\section*{How long until the residual Cu$_6$Sn$_5$ in my die attach has become Cu$_3$Sn?}

\textbf{Question.} I have a model power die attach: copper on the die, copper on the substrate, and tin between them, held at $350\,^\circ$C. When the tin is gone, the stack is Cu / Cu$_3$Sn / Cu$_6$Sn$_5$ / Cu$_3$Sn / Cu, the same on both sides. I start the clock at that moment. Five joints of the same build were taken out at different times $t_i$ and cross-sectioned, and the Cu$_3$Sn thickness $x_i$ on one side was read. The values are made up for this exercise and rounded to the nearest $10$ nm, as readings would be:

\begin{center}
\begin{tabular}{lccccc}
\hline
$t_i$ (s) & 1200 & 2400 & 3600 & 4800 & 6000 \\
$x_i$ (nm) & 1570 & 1830 & 2110 & 2310 & 2520 \\
\hline
\end{tabular}
\end{center}

Each $x_i$ has a standard error $\sigma=20$ nm, rounding included. All five joints still contain Cu$_6$Sn$_5$. A sixth joint, held for $20000$ s, has a single layer of Cu$_3$Sn between the two coppers, with total thickness $W=5800$ nm and standard error $\sigma_W=40$ nm. For the molar volume of Cu$_3$Sn, per formula unit, I assume $V=35$ cm$^3$/mol.

I never measured the thickness at the moment the tin ran out, and I don't know how fast copper gets through the Cu$_3$Sn. Can I get both from these data, together with the time at which the Cu$_6$Sn$_5$ is used up? And how far can I trust that time?

\bigskip
\textbf{Answer.} Yes. Plot $x^2$ against $t$. The slope gives the copper transport, the intercept gives the starting thickness, and the time at which the line reaches $(W/2)^2$ is the end of the conversion. The error of that time needs some care, because slope and intercept come from the same readings.

\subsection*{1. The growth law}

I use these premises:
\begin{itemize}
\item Cu moves and Sn stays in place. Both compounds keep their fixed compositions.
\item The layers are flat, the two sides are alike, and copper does not run out.
\item The copper flux through Cu$_3$Sn of thickness $x$ is $J=P/x$, in moles per area and time. At fixed temperature $P$ is a constant, with unit mol\,m$^{-1}$\,s$^{-1}$.
\item All copper that crosses the layer reacts at once at the Cu$_3$Sn/Cu$_6$Sn$_5$ interface.
\end{itemize}

The reaction there is
\begin{equation}
\mathrm{Cu_6Sn_5 + 9Cu \rightarrow 5Cu_3Sn}.
\end{equation}
It balances, with 15 Cu and 5 Sn on each side. New Cu$_3$Sn needs tin, and the tin sits in the Cu$_6$Sn$_5$, so the layer grows at that interface. One mole of arriving copper makes $5/9$ mole of Cu$_3$Sn, which fills a volume $(5/9)V$. Hence, on each side,
\begin{equation}
\frac{dx}{dt}=\frac{5}{9}\,\frac{VP}{x}.
\label{rate}
\end{equation}
Multiply by $2x$ and integrate from $x=x_0$ at $t=0$:
\begin{equation}
x^2=x_0^2+Kt,\qquad K=\frac{10}{9}\,VP.
\label{line}
\end{equation}

Growth stops when the Cu$_6$Sn$_5$ is gone. The two Cu$_3$Sn layers then touch and form one layer of thickness $W$, so each side has reached $x_f=W/2$. Setting $x=x_f$ in (\ref{line}) gives the conversion time
\begin{equation}
t_f=\frac{x_f^2-x_0^2}{K}=\frac{9\,(x_f^2-x_0^2)}{10\,VP}.
\label{tf}
\end{equation}

Equation (\ref{line}) also shows what your data can and cannot tell. Thickness readings fix the product $VP$. To get $P$ by itself you need $V$, but to get $t_f$ you don't.

\subsection*{2. Fitting the line}

Write $y_i=x_i^2$, $A=x_0^2$ and $n=5$. I choose $A$ and $K$ to minimise $\sum_i (y_i-A-Kt_i)^2$, with equal weights. Setting the derivative with respect to $A$ to zero gives $A=\bar y-K\bar t$, where bars denote means over the five joints. Putting this into the condition for $K$ gives
\begin{equation}
K=\sum_i c_i\,y_i,\qquad c_i=\frac{t_i-\bar t}{\sum_j (t_j-\bar t)^2}.
\label{K}
\end{equation}
The intercept is then also a weighted sum of the same $y_i$:
\begin{equation}
A=\sum_i a_i\,y_i,\qquad a_i=\frac1n-\bar t\,c_i .
\label{A}
\end{equation}

With your numbers, the slope is $K=813$ nm$^2$/s and the starting thickness is $x_0=\sqrt A=1210$ nm. With $x_f=W/2=2900$ nm, equation (\ref{tf}) gives
\begin{equation}
t_f=8543\ \mathrm{s}.
\end{equation}

Before going on, compare the fitted curve $\sqrt{A+Kt_i}$ with the readings. The largest gap is $18$ nm, which is less than $\sigma$. The sixth joint is consistent too, since its hold of $20000$ s is longer than $t_f$.

The squared readings $x_i^2$ lie close to the fitted line $A+Kt$, plotted here against time for the joints held at $350\,^\circ$C. Extended beyond the last reading at $6000$ s, the line meets the level $x_f^2=(W/2)^2$, with $W=5800$ nm, at $t_f$, where growth stops.

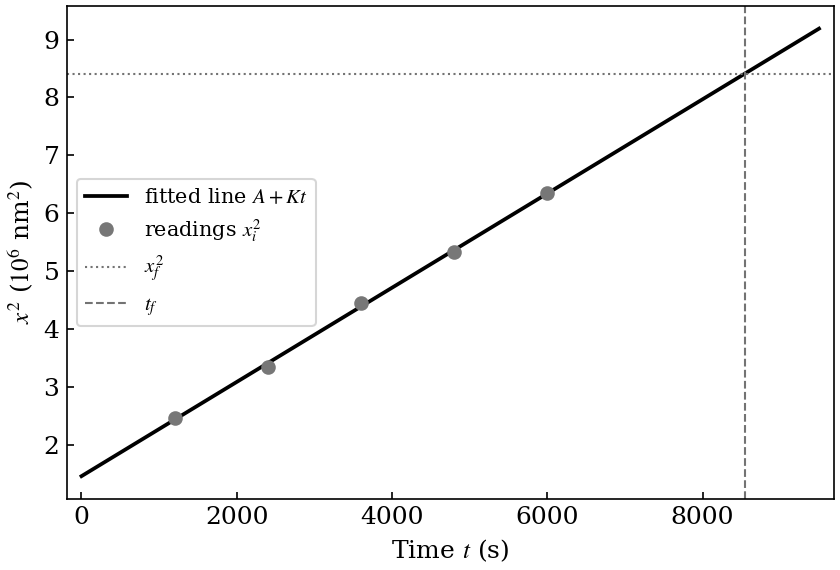

The copper transport follows from $P=(9/10)K/V$:
\begin{equation}
P=20.9\ \mathrm{pmol\,m^{-1}\,s^{-1}}.
\end{equation}
This value rests on the assumed $V$.

\subsection*{3. How reading errors reach $K$, $x_0$ and $P$}

Let the reading errors $\delta x_i$ be independent, with mean zero and standard deviation $\sigma$, and treat the times as exact. To first order $\delta y_i=2x_i\,\delta x_i$, so a given reading error counts for more in $x^2$ when the layer is thick. From (\ref{K}) and (\ref{A}),
\begin{equation}
\sigma_K=2\sigma\Big(\sum_i c_i^2x_i^2\Big)^{1/2},\qquad
\sigma_A=2\sigma\Big(\sum_i a_i^2x_i^2\Big)^{1/2}.
\end{equation}
Since $A=x_0^2$, the error of the starting thickness is $\sigma_{x_0}=\sigma_A/(2x_0)$. For $P$, the logarithm of $P=(9/10)K/V$ gives
\begin{equation}
\frac{\delta P}{P}=\frac{\delta K}{K}-\frac{\delta V}{V}.
\end{equation}
If $V$ is held at its assumed value, the relative errors of $P$ and $K$ are equal. The results are
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard error \\
\hline
$K$ (nm$^2$/s) & 813 & 22 \\
$x_0$ (nm) & 1210 & 32 \\
$P$ (pmol\,m$^{-1}$\,s$^{-1}$) & 20.9 & 0.6 \\
\hline
\end{tabular}
\end{center}

\subsection*{4. How they reach the conversion time}

It is tempting to insert $\sigma_A$ and $\sigma_K$ into (\ref{tf}) as if they were independent. They are not: a late reading that is too high tilts the line up and pushes its intercept down. So go back to the readings themselves.

Start from $Kt_f=x_f^2-A$ and vary everything:
\begin{equation}
K\,\delta t_f=2x_f\,\delta x_f-\delta A-t_f\,\delta K .
\end{equation}
Now insert $\delta A=\sum_i 2a_ix_i\,\delta x_i$ and $\delta K=\sum_i 2c_ix_i\,\delta x_i$. The two sums merge into one:
\begin{equation}
\delta t_f=\frac{2}{K}\Big(x_f\,\delta x_f-\sum_i g_i\,x_i\,\delta x_i\Big),\qquad
g_i=a_i+t_fc_i=\frac1n+(t_f-\bar t)\,c_i .
\label{dt}
\end{equation}
The sixth joint is a separate sample, so $\delta x_f$ is independent of the $\delta x_i$. Its standard deviation is $\sigma_f=\sigma_W/2=20$ nm. Therefore
\begin{equation}
\sigma_{t_f}=\frac{2}{K}\Big(x_f^2\sigma_f^2+\sigma^2\sum_i g_i^2x_i^2\Big)^{1/2}.
\label{st}
\end{equation}

For your data this is $211$ s, so the answer to your main question is
\begin{equation}
t_f=(8543\pm 211)\ \mathrm{s}.
\end{equation}
Treating $A$ and $K$ as independent would have given $288$ s for the error, which is too large. The negative correlation between slope and intercept removes part of the error.

\textbf{Does the linear formula hold up?} Try it on one reading. Raise the last $x_i$ by $\sigma$ and repeat the whole fit: $t_f$ comes out $125$ s earlier. Equation (\ref{dt}) predicts $127$ s. The sign makes sense, because a thicker last layer means faster growth.

\subsection*{5. Errors shared by all readings}

Independent errors are not the whole story. Two kinds of shared error can be followed exactly.

\textbf{Wrong magnification.} Suppose every thickness, including $W$, is multiplied by the same factor $\lambda$. Then $K$, $A$ and $x_f^2$ are all multiplied by $\lambda^2$, and $t_f$ does not change. The starting thickness changes by the factor $\lambda$, and $P$ by $\lambda^2$ at fixed $V$. Your conversion time is therefore immune to this mistake, while $P$ is not.

\textbf{Wrong zero of time.} Suppose the tin really ran out a time $\tau$ before you started the clock. All true times are then $t_i+\tau$. The $c_i$ depend on time differences, so $K$ stays the same, but $A$ becomes $A-K\tau$. The conversion time counted from the true start becomes $t_f+\tau$. On your own clock the end still falls at $t_f$. The inferred $x_0$ does suffer, since $x_0^2$ drops by $K\tau$.

\subsection*{6. What each kind of reading contributes}

The two terms in (\ref{st}) show how much each kind of reading contributes to the error. The single reading of $W$ supplies $46$\% of the variance of $t_f$, and the five growth readings together supply the rest. If you average $W$ over four independent, fully converted joints of the same build, $\sigma_f$ is halved. With the other readings unchanged, the error of $t_f$ falls from $211$ s to $171$ s.

\subsection*{7. A copper balance as a check}

The fitted parameters also tell you how much Cu$_6$Sn$_5$ was left when the tin ran out. Each mole of it yields five moles of Cu$_3$Sn, and the two sides together gain a thickness $2(x_f-x_0)$. Per unit joint area the initial amount is
\begin{equation}
N=\frac{2}{5}\,\frac{x_f-x_0}{V}=(19.3\pm 0.4)\ \mathrm{mmol/m^2},
\end{equation}
again for the assumed $V$. The error combines $\sigma_f$ and $\sigma_{x_0}$, which are independent because they come from different joints.

The reaction needs an amount of copper equal to nine times $N$, half from each side. The flux delivers, per side,
\begin{equation}
\int_0^{t_f}\frac{P\,dt}{\sqrt{x_0^2+Kt}}
=\frac{2P}{K}\,(x_f-x_0)=\frac{9}{5}\,\frac{x_f-x_0}{V}=\frac{9}{2}\,N.
\end{equation}
So the copper that arrives by $t_f$ is the copper the reaction needs, and the factor $9/10$ in (\ref{tf}) is confirmed.